# Phase stability in a Stark decelerator

**Problem.** A formaldehyde-like rotor in the upper level of its $1_{11}$–$1_{10}$ doublet travels along a decelerator with stage spacing $L$. Using two levels and one spatial harmonic, find (a) the Stark energy, (b) the energy loss of the synchronous molecule, (c) the equation of motion of its neighbours, and (d) their frequency and stable region. Compare the result with (e) the switched motion without averaging and (f) a general potential.

**Data.** The mass is $m$ = 30 amu and the spacing is $L$ = 5 mm. The field on the axis varies between 10 and 50 kV/cm. The speed at the start of the first stage is $v_0$ = 200 m/s, and there are $N$ = 50 stages. The dipole moment $\mu$ = 2.3 D and the doublet splitting $\Delta_0/h$ = 5 GHz are assumed, so the numerical results belong to the model.

**Premises.** The translation is classical and one-dimensional. The internal basis is restricted to the doublet, and the molecule remains in the upper eigenstate of the local field. Switching is instantaneous on the time scale of the translation.

## (a) Stark energy

Take a rigid rotor with its dipole along the $a$ axis. The levels $1_{10}$ (upper) and $1_{11}$ (lower) are the sum and difference combinations of the symmetric-top states with $J=1$, $K=\pm1$. In those states the cosine of the angle between dipole and field has the mean value $KM/[J(J+1)]$, where $M$ is the projection of the angular momentum on the field.

For $|M|=1$ this mean value is $\pm\tfrac12$. In the doublet basis the field $\mathcal E$ therefore gives an off-diagonal coupling:

$$H=\frac12\begin{pmatrix}\Delta_0&-\mu\mathcal E\\-\mu\mathcal E&-\Delta_0\end{pmatrix}.$$

The upper eigenvalue, measured from its zero-field value, is

$$W=\tfrac12\left(\sqrt{\Delta_0^2+\mu^2\mathcal E^2}-\Delta_0\right).$$

Define the phase $\phi=\pi z/L$. The model has two field configurations of period $2L$, displaced from each other by $L$:

$$W_\pm(\phi)=a_0\pm a_1\sin\phi. \tag{1}$$

They correspond to the field profiles $\mathcal E_\pm=(2/\mu)\sqrt{W_\pm(W_\pm+\Delta_0)}$. The extreme fields give $W/hc$ = 0.127 and 0.886 cm⁻¹. The half-sum and half-difference of these are $a_0/hc$ = 0.506 cm⁻¹ and $a_1/hc$ = 0.379 cm⁻¹.

## (b) Synchronous molecule

Let $\theta(t)$ be the phase of the synchronous molecule. The configurations are exchanged whenever $\theta=\phi_0+n\pi$, with integer $n$ and $0\le\phi_0<\pi/2$. The configuration $W_+$ is on while $\theta$ runs from $\phi_0-\pi$ to $\phi_0$.

Energy is conserved between switches, and the velocity is continuous at a switch. The kinetic energy lost in this stage is thus

$$W_+(\phi_0)-W_+(\phi_0-\pi)=2a_1\sin\phi_0. \tag{2}$$

Since $W_-(\phi)=W_+(\phi-\pi)$, each later stage takes the same amount. Hence $v_N^2=v_0^2-4Na_1\sin\phi_0/m$, provided the right side is positive. For $\phi_0=\pi/3$ the final speed is $v_N$ = 117 m/s.

## (c) The one-wave model

A neighbour at $\phi=\theta+\Delta\phi$ feels the force $-(\pi a_1/L)\cos(\theta+\Delta\phi)$ while $W_+$ is on. The averaging premise is that $\Delta\phi$ and the speed may be held constant within one stage. The time average is then an average over $\theta$:

$$\bar F=-\frac{a_1}{L}\int_{\phi_0-\pi}^{\phi_0}\cos(\theta+\Delta\phi)\,d\theta=-\frac{2a_1}{L}\sin(\phi_0+\Delta\phi).$$

The next stage gives the same average, because the potential term and the cosine both change sign. The force $\bar F$ equals $-\partial U/\partial z$ for the single travelling wave

$$U(z,t)=-\frac{2a_1}{\pi}\cos\!\left(\frac{\pi z}{L}-\theta(t)+\phi_0\right).$$

Motion in $U$ defines the one-wave model. Its synchronous molecule feels the constant force $-(2a_1/L)\sin\phi_0$, which reproduces the loss (2) over each length $L$. Subtracting its equation of motion from that of the neighbour, with $\Delta z=L\Delta\phi/\pi$, gives

$$\boxed{\frac{mL}{\pi}\frac{d^2\Delta\phi}{dt^2}+\frac{2a_1}{L}\left[\sin(\phi_0+\Delta\phi)-\sin\phi_0\right]=0.} \tag{3}$$

Within the one-wave model, (3) holds at any amplitude.

## (d) Frequency and separatrix

For small $\Delta\phi$ the bracket becomes $\Delta\phi\cos\phi_0$. A molecule that is ahead is decelerated more than the synchronous one, and a molecule that lags is decelerated less. The offset oscillates with angular frequency

$$\boxed{\omega_z=\sqrt{\frac{2\pi a_1\cos\phi_0}{mL^2}}.} \tag{4}$$

For finite amplitude put $\psi=\phi_0+\Delta\phi$ and $\Omega^2=2\pi a_1/(mL^2)$. Multiplying (3) by $\dot\psi$ and integrating gives

$$\tfrac12\dot\psi^2+\Omega^2V(\psi)=\text{const},\qquad V(\psi)=-\cos\psi-\psi\sin\phi_0.$$

The minimum of $V$ at $\psi=\phi_0$ lies between maxima at $\pi-\phi_0$ and $-\pi-\phi_0$. The second maximum exceeds the first by $2\pi\sin\phi_0$. The separatrix therefore passes through $\psi=\pi-\phi_0$, that is, through $\Delta\phi=\pi-2\phi_0$. In terms of the velocity offset $\Delta v=L\dot\psi/\pi$ it is

$$\Delta v^2=\frac{4a_1}{\pi m}\left[\cos\psi+\cos\phi_0+(\psi+\phi_0-\pi)\sin\phi_0\right]. \tag{5}$$

Molecules inside the closed loop of (5) are phase stable. The loop extends from $\psi_-$, the nearest zero of the bracket below $\phi_0$, to $\pi-\phi_0$. Its half-height, reached at $\psi=\phi_0$, is

$$\Delta v_{\max}=\sqrt{\frac{8a_1}{\pi m}\left[\cos\phi_0-\left(\frac\pi2-\phi_0\right)\sin\phi_0\right]}.$$

| $\phi_0$ | Loss per stage$/hc$ (cm⁻¹) | $\omega_z/2\pi$ (Hz) | $\Delta v_{\max}$ (m/s) | $\psi_-/\pi$ | $(\pi-\phi_0)/\pi$ |
|---|---|---|---|---|---|
| $0$ | 0 | 981 | 19.6 | −1 | 1 |
| $\pi/6$ | 0.379 | 913 | 11.5 | −0.215 | 5/6 |
| $\pi/3$ | 0.657 | 694 | 4.23 | 0.162 | 2/3 |
| $5\pi/12$ | 0.733 | 499 | 1.51 | 0.333 | 7/12 |

The bracket in $\Delta v_{\max}$ has the derivative $-(\pi/2-\phi_0)\cos\phi_0<0$ and vanishes at $\pi/2$. A larger loss per stage thus costs velocity acceptance. At $\phi_0=\pi/3$ the uniformly decelerated flight lasts $2NL/(v_0+v_N)$ = 1.58 ms, or 1.09 periods of small oscillation.

The plot below shows the upper half of the closed loop of (5) for the four values of $\phi_0$ in the table, with $m$ = 30 amu and $a_1/hc$ = 0.379 cm⁻¹; the lower half is its mirror image, and each curve is drawn at zero outside its loop. The stable regions are nested and shrink in both phase and velocity as $\phi_0$ grows. Their half-height falls from 19.6 m/s without deceleration to 1.51 m/s at $\phi_0=5\pi/12$.

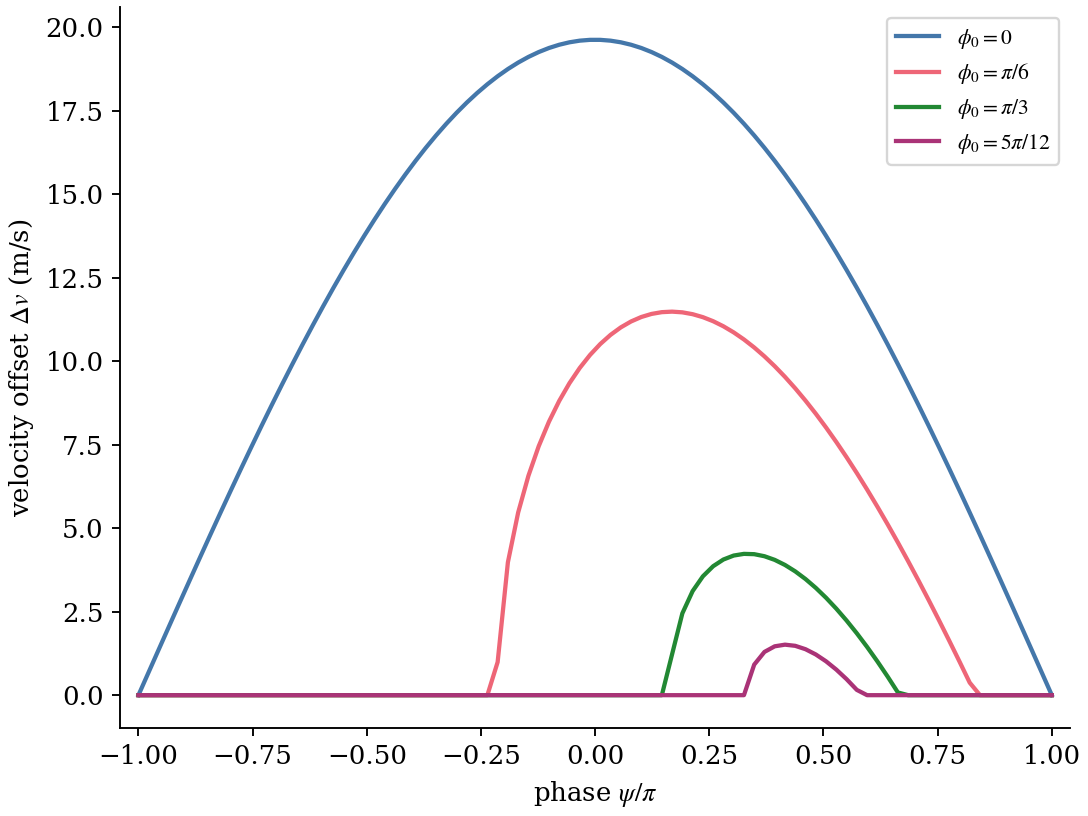

## (e) Comparison with the switched motion

Return to (1) without averaging, and consider infinitesimal offsets $\delta z$, $\delta v$ from the synchronous trajectory, whose speed is $v$. Between switches the energy offset $\delta E=mv\,\delta v+(dW/dz)\,\delta z$ is constant. With $m\dot v=-dW/dz$, the variable $u=\delta z/v$ obeys $\dot u=\delta E/(mv^2)$. Over one stage $u$ therefore grows by $D\,\delta E$, where $D=\int dz/(mv^3)$.

At the switch that ends the stage, $\delta z$ and $\delta v$ are continuous, while $dW/dz$ drops by $\kappa=2\pi a_1\cos\phi_0/L$. If $v_e$ is the speed at that switch, one stage acts as

$$\begin{pmatrix}u\\ \delta E\end{pmatrix}\to\begin{pmatrix}1&D\\-\kappa v_e&1-\kappa v_eD\end{pmatrix}\begin{pmatrix}u\\ \delta E\end{pmatrix}.$$

The determinant is 1. For $0<\kappa v_eD<4$ the eigenvalues are $e^{\pm i\chi}$, with $4\sin^2(\chi/2)=\kappa v_eD$. Define

$$\epsilon=\frac{2a_1}{mv_e^2},\qquad I_p=\frac1\pi\int_{\phi_0-\pi}^{\phi_0}\left[1+\epsilon(\sin\phi_0-\sin\phi)\right]^{-p/2}d\phi .$$

The bracket is $v^2/v_e^2$, so the stage lasts $T=LI_1/v_e$, and $\kappa v_eD=(\omega_zL/v_e)^2I_3$. As $\epsilon\to0$, both integrals tend to 1 and $\chi/T\to\omega_z$, which recovers (4).

For $\phi_0=0$ every stage has the same matrix and $v_e=v_0$. Then $\chi/T$ is the angular frequency of the offsets sampled at the switches. With $I_p=1-p\epsilon/\pi+O(\epsilon^2)$,

$$\frac{\chi}{\omega_zT}=\frac{2\arcsin\left(\tfrac12\sqrt{\pi\epsilon I_3}\right)}{\sqrt{\pi\epsilon}\,I_1}=1+\left(\frac{\pi}{24}-\frac1{2\pi}\right)\epsilon+O(\epsilon^2).$$

The data give $\epsilon$ = 0.00756 and $\chi$ = 0.154 rad. The switched frequency lies below $\omega_z$ by the fraction 2.13 × 10⁻⁴, and the first-order term gives 2.14 × 10⁻⁴ for this fraction.

## (f) Comparison with a general potential

Let $W_+$ be any smooth profile of period $2L$ that is symmetric about $\phi=\pi/2$, and keep $W_-(\phi)=W_+(\phi-\pi)$. Then

$$W_+(\phi)=a_0+\sum_{n\ge1}a_n\cos n\!\left(\phi-\frac\pi2\right).$$

The even harmonics cancel in the loss function:

$$G(\phi)=W_+(\phi)-W_+(\phi-\pi)=2\left(a_1\sin\phi-a_3\sin3\phi+a_5\sin5\phi-\dots\right).$$

The averaging of part (c) gives $\bar F=-G(\phi_0+\Delta\phi)/L$, so that

$$\frac{mL}{\pi}\frac{d^2\Delta\phi}{dt^2}+\frac{G(\phi_0+\Delta\phi)-G(\phi_0)}{L}=0,\qquad\omega_z^2=\frac{\pi G'(\phi_0)}{mL^2}.$$

The function $G$ is odd and satisfies $G(\pi-\phi)=G(\phi)$. If $G'>0$ on $(-\pi/2,\pi/2)$, the barriers are again at $\pi-\phi_0$ and $-\pi-\phi_0$. The first is no higher than the second because $G(\phi_0)\ge0$, so the separatrix still passes through $\pi-\phi_0$.

As an example, add a third harmonic with the assumed ratio $r=a_3/a_1$ = 0.05. Then $G'=2a_1\cos\phi\,(1+9r-12r\cos^2\phi)$, which is positive on that interval because $0<r<1/3$. At $\phi_0=\pi/3$ the loss is unchanged, since $\sin3\phi_0=0$, while $\omega_z$ is multiplied by $\sqrt{1+6r}$ = 1.14.

Under the averaging premise, the results (2) to (5) of the one-wave model thus hold for every such profile with $a_1>0$ whose odd harmonics above the first vanish, whatever its even harmonics are.